# In-band phase noise set by the resolution of a time-to-digital converter

## Premises

**Student:** The claim is that a converter with time step $\Delta t$, sampling at $f_{\rm ref}$ in a digital phase-locked loop with output period $T_v$, produces the in-band phase noise

$$\mathcal L_0=\frac{(2\pi)^2}{12}\left(\frac{\Delta t}{T_v}\right)^2\frac{1}{f_{\rm ref}}. \tag{1}$$

I don't see how a rounding error in seconds turns into a power ratio per hertz. Nor do I see why sampling faster should help, when each rounding is as bad as before. What is being assumed?

**Lecturer:** Conventions first. The oscillator output is

$$v(t)=A\cos\left[2\pi f_v t+\phi(t)\right],$$

where $f_v=1/T_v$ is the target frequency and $\phi$ is the phase deviation in radians. The reference period is $T_{\rm ref}=1/f_{\rm ref}$, and the ratio $N=f_v/f_{\rm ref}$ need not be an integer. Angle brackets denote ensemble averages. Spectral densities $S(f)$ are two-sided: their integral over positive and negative frequencies is the mean square. The phase noise $\mathcal L(f)$ is the noise power per hertz in one sideband, at offset $f$ from the carrier, divided by the carrier power. Its value in dBc/Hz is $10\log_{10}(\mathcal L\times 1\,\mathrm{Hz})$.

There are five premises.

1. The reference edges arrive at $t_k=kT_{\rm ref}$ without jitter. The oscillator has no noise of its own, and its tuning is linear and unquantised.
2. The converter has equal steps $\Delta t$ and enough range for every interval presented to it. Its reading is normalised with the correct $T_v$.
3. The quantisation error is uniform over one step, centred on zero, and white, meaning that errors of different samples are uncorrelated.
4. The loop is locked and stable, and its start-up transient has died away. The oscillator frequency is updated at each reference edge and held until the next one, and $N\gg1$.
5. The phase deviation is small, $|\phi|\ll1$, and narrowband: its components at frequencies comparable to $f_v$ are dropped.

## From a time reading to a phase reading

**Student:** Start with the converter. How does a vernier get a step shorter than the delay of its own stages?

**Lecturer:** It uses two chains. A start edge travels along a chain with delay $t_a$ per stage, and a stop edge, launched a time $\tau$ later, travels along a chain with the shorter delay $t_b$. After $m$ stages the lead of the start edge is $\tau-m(t_a-t_b)$. The step is therefore the difference

$$\Delta t=t_a-t_b,$$

and the number of stages after which the start edge has not yet been overtaken is $\lfloor\tau/\Delta t\rfloor$. We assign to that count the centre of its bin,

$$\hat\tau=\Delta t\left(\left\lfloor\frac{\tau}{\Delta t}\right\rfloor+\frac12\right).$$

The error $e=\hat\tau-\tau$ then lies between $-\Delta t/2$ and $\Delta t/2$.

**Student:** That is a time. The loop is supposed to correct a phase.

**Lecturer:** Let oscillator edge number $n$ occur when the total phase $2\pi f_vt+\phi$ reaches $2\pi n$. At the reference edge $t_k$, a counter supplies the number $n_k$ of the most recent oscillator edge, and the converter measures the time $\tau_k$ since that edge. By the definition of an edge,

$$2\pi f_v(t_k-\tau_k)+\phi(t_k-\tau_k)=2\pi n_k .$$

Since $f_vt_k=kN$, this rearranges to

$$\phi(t_k-\tau_k)=2\pi\left(n_k+\frac{\tau_k}{T_v}-kN\right). \tag{2}$$

The counter gives $n_k$, and adding $N$ to a register at each reference edge gives $kN$. Neither involves rounding a time, so the converter's error enters through $\tau_k$.

**Student:** But the left side is the phase at the oscillator edge, not at the reference edge.

**Lecturer:** That is where $N\gg1$ is used. The frequency is held during a reference period, so $\phi$ changes linearly across it. The interval $\tau_k$ is at most one oscillator period, about $T_{\rm ref}/N$. Hence $\phi(t_k-\tau_k)$ differs from $\phi_k\equiv\phi(t_k)$ by at most about $1/N$ of the change of $\phi$ in one reference period, and the model drops that difference.

Now evaluate the right side of (2) with the reading $\hat\tau_k=\tau_k+e_k$ in place of $\tau_k$. The detector output is

$$y_k=\phi_k+q_k,\qquad q_k=\frac{2\pi}{T_v}\,e_k . \tag{3}$$

It is the true phase deviation plus an error $q_k$, in which one output period counts as $2\pi$.

## The size and spectrum of the error

**Student:** And the 12 comes from the uniform distribution?

**Lecturer:** Yes. By premise 3 the probability density of $e_k$ is $1/\Delta t$ across the step. Its mean is zero, and its variance is

$$\langle e_k^2\rangle=\frac{1}{\Delta t}\int_{-\Delta t/2}^{\Delta t/2}e^2\,de=\frac{1}{\Delta t}\cdot\frac23\left(\frac{\Delta t}{2}\right)^3=\frac{\Delta t^2}{12}.$$

With (3), the variance of the phase error is

$$\sigma_q^2=\frac{(2\pi)^2}{12}\left(\frac{\Delta t}{T_v}\right)^2 . \tag{4}$$

**Student:** I object to premise 3. Rounding is deterministic. Feed the converter an unmodulated oscillator with integer $N$, and it sees the same $\tau_k$ every time and makes the same error every time. If $N$ is a ratio of integers, the errors repeat periodically and their spectrum consists of lines. Neither case is white.

**Lecturer:** Your examples show that premise 3 does not follow from rounding, so (1) is conditional on it. But the premise can be met by construction. Delay the stop edge by a known random amount $d_k$, drawn independently for each sample and uniformly between zero and $\Delta t$, and subtract $d_k$ from the reading afterwards. This is subtractive dither. The error becomes

$$e_k=\Delta t\left[\frac12-\operatorname{frac}\left(\frac{\tau_k+d_k}{\Delta t}\right)\right],$$

where $\operatorname{frac}$ denotes the fractional part. Fix $\tau_k$ at any value. As $d_k$ runs through one step, the fractional part runs once through the unit interval at a constant rate. So $e_k$ is uniform, whatever $\tau_k$ is.

**Student:** Even inside a feedback loop, where $\tau_k$ depends on the earlier errors?

**Lecturer:** Even there. The earlier samples determine $\tau_k$, but $d_k$ is independent of them. Given the whole past, $e_k$ still has the same uniform distribution, so it is independent of the past. With or without dither, what we take from premise 3 is

$$\langle q_kq_l\rangle=\sigma_q^2\,\delta_{kl}. \tag{5}$$

**Student:** Then turn that into a density. So far nothing has the unit of inverse hertz.

**Lecturer:** For a stationary sequence $x_k$ with spacing $T_{\rm ref}$, define the density from a record of $M$ samples as

$$S_x^{\rm d}(f)=\lim_{M\to\infty}\frac{T_{\rm ref}}{M}\left\langle\left|\sum_{k=0}^{M-1}x_k\,e^{-2\pi ift_k}\right|^2\right\rangle . \tag{6}$$

The superscript marks a discrete sequence. This function has period $f_{\rm ref}$. If you integrate it over one period, the cross terms with $k\ne l$ vanish and each diagonal term is multiplied by $f_{\rm ref}$. The result is $\langle x_k^2\rangle$, which confirms the prefactor.

For the error sequence, (5) removes the cross terms at every frequency and leaves $M$ equal diagonal terms. Thus

$$S_q^{\rm d}(f)=\sigma_q^2\,T_{\rm ref}=\frac{\sigma_q^2}{f_{\rm ref}} . \tag{7}$$

This answers your question about sampling faster. Each rounding is as bad as before, so the area $\sigma_q^2$ is unchanged. But that area is spread evenly from $-f_{\rm ref}/2$ to $f_{\rm ref}/2$, and a wider interval means a lower density.

## What the loop does with the error

**Student:** Equations (4) and (7) already multiply out to (1). But that is noise in a digital register. Shouldn't feedback suppress it before it reaches the output?

**Lecturer:** Let us solve the loop. Take a proportional controller with dimensionless gain $g$, where $0<g\le1/2$. Between $t_k$ and $t_{k+1}$ it shifts the oscillator frequency from $f_v$ by

$$\delta f_k=-\frac{g\,f_{\rm ref}}{2\pi}\,y_k .$$

During that interval the phase deviation changes by $2\pi\,\delta f_k\,T_{\rm ref}=-g\,y_k$. Inserting (3),

$$\phi_{k+1}=(1-g)\,\phi_k-g\,q_k . \tag{8}$$

An initial deviation decays as $(1-g)^k$, so the loop is stable. Iterating (8) into the past gives the steady state

$$\phi_k=-g\sum_{j=0}^{\infty}(1-g)^j\,q_{k-1-j}. \tag{9}$$

The weights $g(1-g)^j$ are positive and sum to one. Apart from its sign, the output phase is a weighted average of past errors.

For the frequency response, put $q_k=z^k$ and $\phi_k=H(z)z^k$ in (8). Then $zH=(1-g)H-g$, or

$$H(z)=-\frac{g}{z-1+g}.$$

On the unit circle, $z=e^{i\theta}$ with $\theta=2\pi fT_{\rm ref}$, the squared modulus of the denominator is

$$1-2(1-g)\cos\theta+(1-g)^2=g^2+4(1-g)\sin^2\frac\theta2 .$$

Therefore

$$|H|^2=\frac{g^2}{g^2+4(1-g)\sin^2(\pi fT_{\rm ref})}. \tag{10}$$

This equals one at zero frequency. It falls to one half when the two terms in the denominator are equal, which defines the loop bandwidth

$$f_b=\frac{f_{\rm ref}}{\pi}\arcsin\frac{g}{2\sqrt{1-g}} . \tag{11}$$

For small $g$ this tends to $gf_{\rm ref}/2\pi$. By "in-band" I mean $|f|\ll f_b$.

**Student:** So slow errors are not suppressed at all.

**Lecturer:** They pass with unit magnitude. The loop drives the slow part of its detector output $y_k=\phi_k+q_k$ to zero, and it does so by making $\phi_k$ follow $-q_k$. It is $y_k$ that the feedback suppresses.

**Student:** Perhaps that is a defect of your simple controller. Would an integrating path cure it?

**Lecturer:** Replace $g$ by any linear filter $C(z)$ that keeps the loop stable. The same substitution gives

$$H(z)=-\frac{C(z)}{z-1+C(z)} .$$

The term $z-1$ comes from the oscillator, which accumulates frequency into phase, and it vanishes at zero frequency. If $C(1)$ is finite and nonzero, $H\to-1$ there. If $C$ contains an integrator, it diverges at $z=1$, and again $H\to-1$. The low-frequency limit is the same for all these controllers, so I will keep the proportional one.

A stable, linear, time-invariant filter multiplies the density of a stationary input by its squared modulus. With (7), the phase samples have the density

$$S_\phi^{\rm d}(f)=\frac{\sigma_q^2}{f_{\rm ref}}\,|H|^2 . \tag{12}$$

## From samples to a sideband

**Student:** That repeats every $f_{\rm ref}$, so its integral over all frequencies is infinite. The oscillator has a phase at every instant, with a finite mean square. Equation (12) can't be its spectrum.

**Lecturer:** Right, we need the phase between the samples. Since the frequency is held, $\phi(t)$ joins successive samples by straight lines:

$$\phi(t)=\sum_k\phi_k\,\Lambda\!\left(\frac{t-t_k}{T_{\rm ref}}\right),$$

where $\Lambda(u)=1-|u|$ for $|u|\le1$ and is zero elsewhere. With $x=fT_{\rm ref}$, the Fourier transform of the triangle centred on $t=0$ is

$$2T_{\rm ref}\int_0^1(1-u)\cos(2\pi xu)\,du=T_{\rm ref}\,\frac{1-\cos2\pi x}{2\pi^2x^2}=T_{\rm ref}\operatorname{sinc}^2x,$$

with the convention $\operatorname{sinc}x=\sin(\pi x)/(\pi x)$. A record of $M$ triangles therefore has the transform

$$T_{\rm ref}\operatorname{sinc}^2(fT_{\rm ref})\sum_{k=0}^{M-1}\phi_k\,e^{-2\pi ift_k}.$$

The time-averaged density of a continuous signal is the mean squared modulus of its transform divided by the record length, here $MT_{\rm ref}$, in the limit of a long record. Comparing with (6) and using (12),

$$S_\phi(f)=\operatorname{sinc}^4(fT_{\rm ref})\,S_\phi^{\rm d}(f)=\frac{\sigma_q^2}{f_{\rm ref}}\,|H|^2\operatorname{sinc}^4(fT_{\rm ref}). \tag{13}$$

The new factor equals one at zero frequency and vanishes at every other multiple of $f_{\rm ref}$. Its envelope falls as $f^{-4}$, so the total area is finite.

**Student:** That is still a density of phase, whereas $\mathcal L$ is a ratio of powers. And I suspect a missing factor of two, because there are two sidebands.

**Lecturer:** Write the output as

$$v(t)=\operatorname{Re}\left[A\,e^{i\phi(t)}e^{2\pi if_vt}\right].$$

By premise 5 we keep the first order in $\phi$, so that $e^{i\phi}\simeq1+i\phi$. The constant term is the carrier, with power proportional to $A^2/2$. A component of $i\phi$ at frequency $f$, positive or negative, appears in $v$ at $f_v+f$, and the power per hertz there is $(A^2/2)S_\phi(f)$ on the same scale. Dividing by the carrier power,

$$\mathcal L(f)=S_\phi(f). \tag{14}$$

Check it with a single tone, $\phi=\beta\sin2\pi f_mt$, with $\beta\ll1$. Then

$$1+i\phi=1+\frac\beta2e^{2\pi if_mt}-\frac\beta2e^{-2\pi if_mt}.$$

Each sideband has relative power $\beta^2/4$. The mean square of $\phi$ is $\beta^2/2$, and a two-sided spectrum assigns half of it, $\beta^2/4$, to each of $\pm f_m$. The two agree. If you fold the phase spectrum onto positive frequencies, you get the one-sided density $2S_\phi$, and $\mathcal L$ is half of that.

**Student:** You used a small angle without showing that the loop keeps it small.

**Lecturer:** Equation (9) shows it. Each error obeys $|q_k|\le\pi\Delta t/T_v$. A weighted average of the errors obeys the same bound, and so does a straight line between two such averages. Hence

$$|\phi(t)|\le\frac{\pi\,\Delta t}{T_v}, \tag{15}$$

and the angle is small whenever the step is a small fraction of the output period.

## The result

**Student:** Then (4), (10), (13) and (14) give the whole spectrum.

**Lecturer:** They give

$$\mathcal L(f)=\frac{(2\pi)^2}{12}\left(\frac{\Delta t}{T_v}\right)^2\frac{1}{f_{\rm ref}}\cdot\frac{g^2\operatorname{sinc}^4(fT_{\rm ref})}{g^2+4(1-g)\sin^2(\pi fT_{\rm ref})}. \tag{16}$$

Expanding the last factor for small offsets,

$$\mathcal L(f)=\mathcal L_0\left\{1-\left[\frac{4(1-g)}{g^2}+\frac23\right](\pi fT_{\rm ref})^2+\dots\right\}.$$

For small $g$ the correction is $(f/f_b)^2$ to leading order. In band the spectrum is therefore a plateau of height $\mathcal L_0$, which is (1), valid under premises 1 to 5 for $|f|\ll f_b$.

With the other quantities fixed, halving $\Delta t$ lowers the plateau by 6.0 dB. Doubling $f_{\rm ref}$ lowers it by 3.0 dB, and doubling the output frequency raises it by 6.0 dB.

**Student:** The loop multiplies frequency by $N$, so it should multiply the detector's phase noise by $N^2$. Where did that go?

**Lecturer:** It is already included. Expressed as a phase of the reference, the time error is $2\pi e_k/T_{\rm ref}$. Multiply the density of that quantity by $N^2$ and use $T_{\rm ref}=NT_v$:

$$N^2\,\frac{(2\pi)^2}{12}\left(\frac{\Delta t}{T_{\rm ref}}\right)^2\frac1{f_{\rm ref}}=\frac{(2\pi)^2}{12}\left(\frac{\Delta t}{T_v}\right)^2\frac1{f_{\rm ref}} .$$

We measured phase in output cycles from the start, so another $N^2$ would count the multiplication twice.

**Student:** One more objection. A smaller $g$ averages over more samples, yet $g$ is absent from (1). Averaging must buy something.

**Lecturer:** It reduces the width of the plateau and with it the area. Square (8) and average. By (9), $\phi_k$ contains errors earlier than $q_k$, so the cross term vanishes by (5). In the steady state the variance $\sigma_\phi^2$ of the samples obeys

$$\sigma_\phi^2=(1-g)^2\sigma_\phi^2+g^2\sigma_q^2,\qquad\text{so}\qquad\sigma_\phi^2=\frac{g}{2-g}\,\sigma_q^2 .$$

Multiplying (8) by $\phi_k$ and averaging gives $\langle\phi_k\phi_{k+1}\rangle=(1-g)\sigma_\phi^2$. At a fraction $u$ of the way through a reference period the phase is $(1-u)\phi_k+u\phi_{k+1}$. Its mean square, averaged over the period, is

$$\phi_{\rm rms}^2=\sigma_\phi^2\int_0^1\left[(1-u)^2+u^2+2u(1-u)(1-g)\right]du=\sigma_\phi^2\left(1-\frac g3\right).$$

By Parseval's theorem this is also the area under (16), taken over both signs of $f$. A phase deviation $\phi$ displaces an edge by $-T_v\phi/2\pi$, so we define the rms timing jitter as $\sigma_t=T_v\phi_{\rm rms}/2\pi$. Using (4),

$$\sigma_t=\frac{\Delta t}{6}\sqrt{\frac{g(3-g)}{2-g}} . \tag{17}$$

The converter's contribution to the jitter depends on the step and the gain, and $T_v$ has cancelled.

## A vernier converter in a 5 GHz synthesiser

**Student:** Give me numbers for a vernier step of 5 ps and an output at 5 GHz.

**Lecturer:** For this model synthesiser I assume a reference frequency of 40 MHz and a gain $g$ of 0.0625. The output period is 200 ps, which spans 40 converter steps, and $N$ is 125.

**Student:** That is an integer, one of the cases I objected to.

**Lecturer:** So we give the model the subtractive dither, and premise 3 holds. The rms time error of one reading is $\Delta t/\sqrt{12}$, or 1.44 ps. By (4), that is a phase error $\sigma_q$ of 0.0453 rad. The bound (15) keeps $|\phi|$ within 0.0785 rad, less than a tenth of a radian.

Spreading $\sigma_q^2$ over the reference frequency, as in (1), gives an $\mathcal L_0$ of 5.14 × 10⁻¹¹ per hertz. The in-band phase noise of the model is therefore **-102.9 dBc/Hz**.

The loop bandwidth (11) is 411 kHz, and the full spectrum (16) takes these values:

| Offset (kHz) | Phase noise (dBc/Hz) |
|---|---|
| 10 | -102.9 |
| 100 | -103.1 |
| 411 | -105.9 |
| 4000 | -122.8 |

At 10 kHz the full spectrum lies below the plateau by 0.059 percent. At $f_b$ it has fallen to about half the plateau value.

Compare the plateau (1) with the full spectrum (16), plotted for our gain of 0.0625 and for gains of 0.0156 and 0.25, with the step held at 5 ps, the output at 5 GHz and the reference at 40 MHz. At small offsets all three curves lie on the same level, -102.9 dBc/Hz. The gain sets only how far the plateau extends: the smaller $g$ is, the lower the offset at which the spectrum falls away from it.

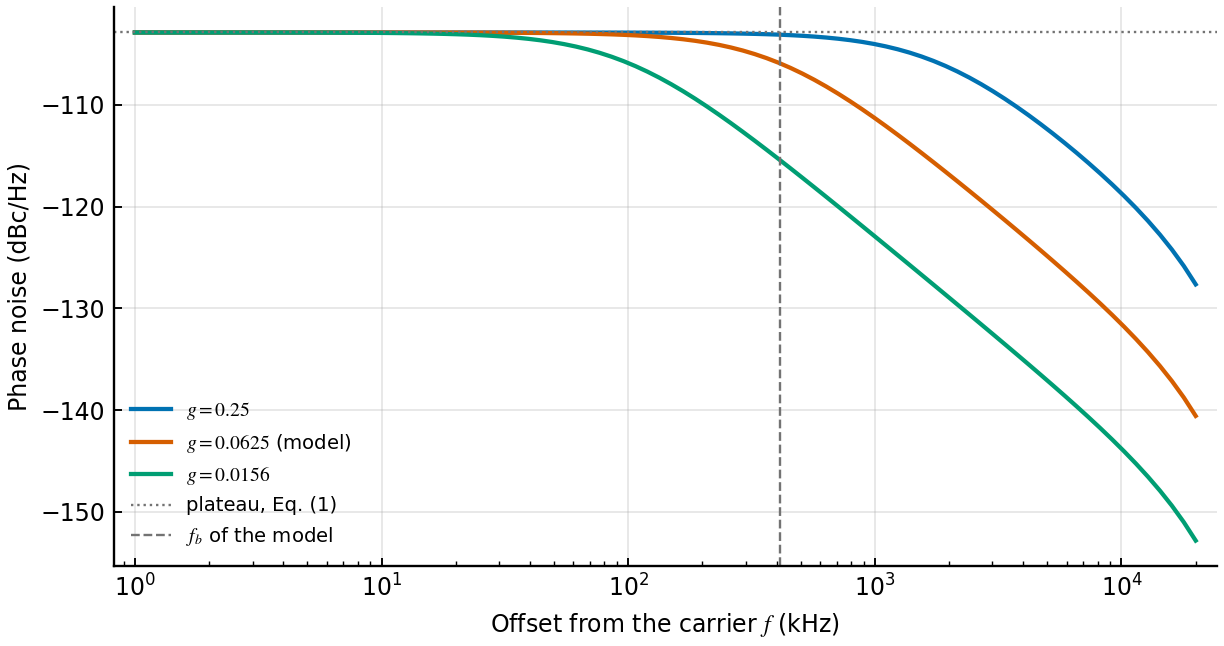

**Student:** And how much of the error of a single reading ends up on the output edges?

**Lecturer:** The rms output phase $\phi_{\rm rms}$ is 0.00806 rad, and (17) gives a jitter of 257 fs. That is less than a fifth of the 1.44 ps error of one reading, because the loop passes the part of the error spectrum near zero frequency, at the level of -102.9 dBc/Hz, and attenuates the rest.